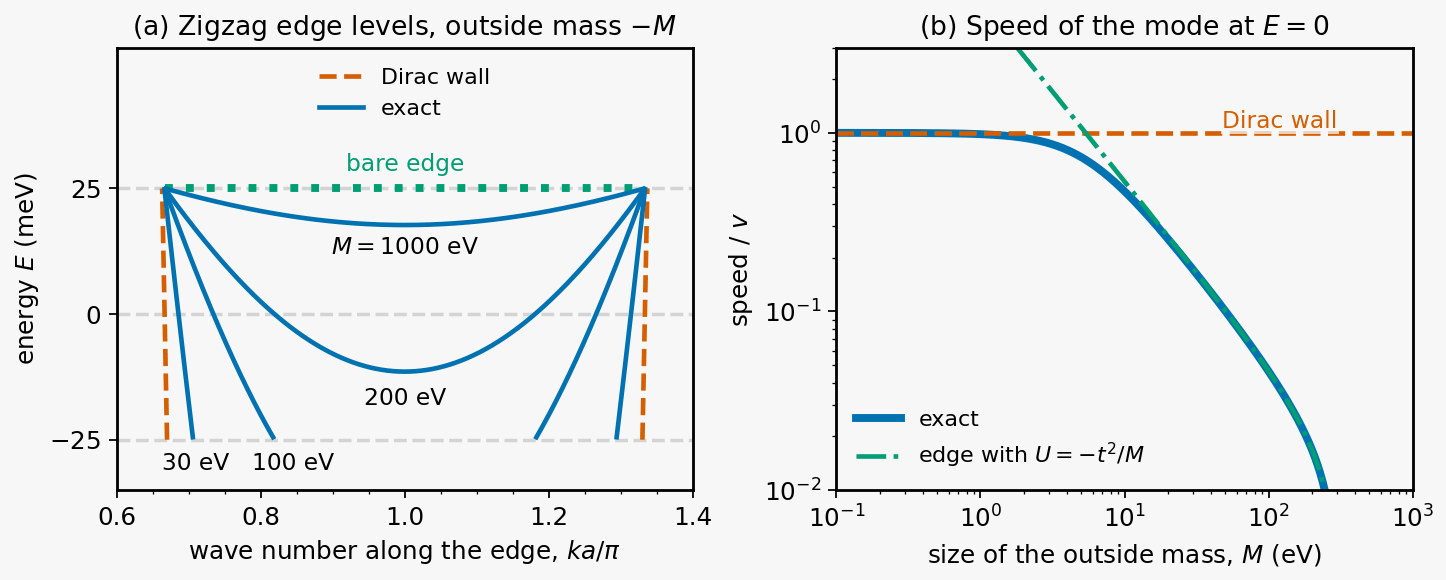

The blue levels belong to a tight-binding model of graphene whose two sublattices sit at ±25 meV. Beyond the zigzag edge the lattice continues with the opposite stagger, of size $M$. Read the two complete blue arcs at $ka/\pi=1$, to about 1 meV:

| $M$ (eV) | $E$ at mid-arc (meV) | drop below dotted line (meV) | $M\times$ drop (eV²) |
|---:|---:|---:|---:|
| 200 | −11 | 36 | 7.2 ± 0.2 |
| 1000 | 18 | 7 | 7 ± 1 |

The arcs look very different, yet the last column agrees within the reading error. At this wave number the edge atom's two bonds into its own row cancel, leaving one bond, of hopping strength $t$, to an outside atom at $+M$. Level repulsion then pushes the edge level down by about $t^2/M$, so the last column is $t^2$. The sharper row gives $t\approx\sqrt{7.2}\approx2.7$ eV, the carbon–carbon hopping, which neither axis shows.

The same product tells when the arc's lowest point just touches $E=0$: the drop must be 25 meV, so $M\approx7.2/0.025\approx290$ eV. There the two crossings merge at a point of zero slope, and the speed vanishes. Check this in (b): find the mass at which the blue curve leaves the bottom of the frame, still at a hundredth of $v$. It should lie somewhat below 290 eV.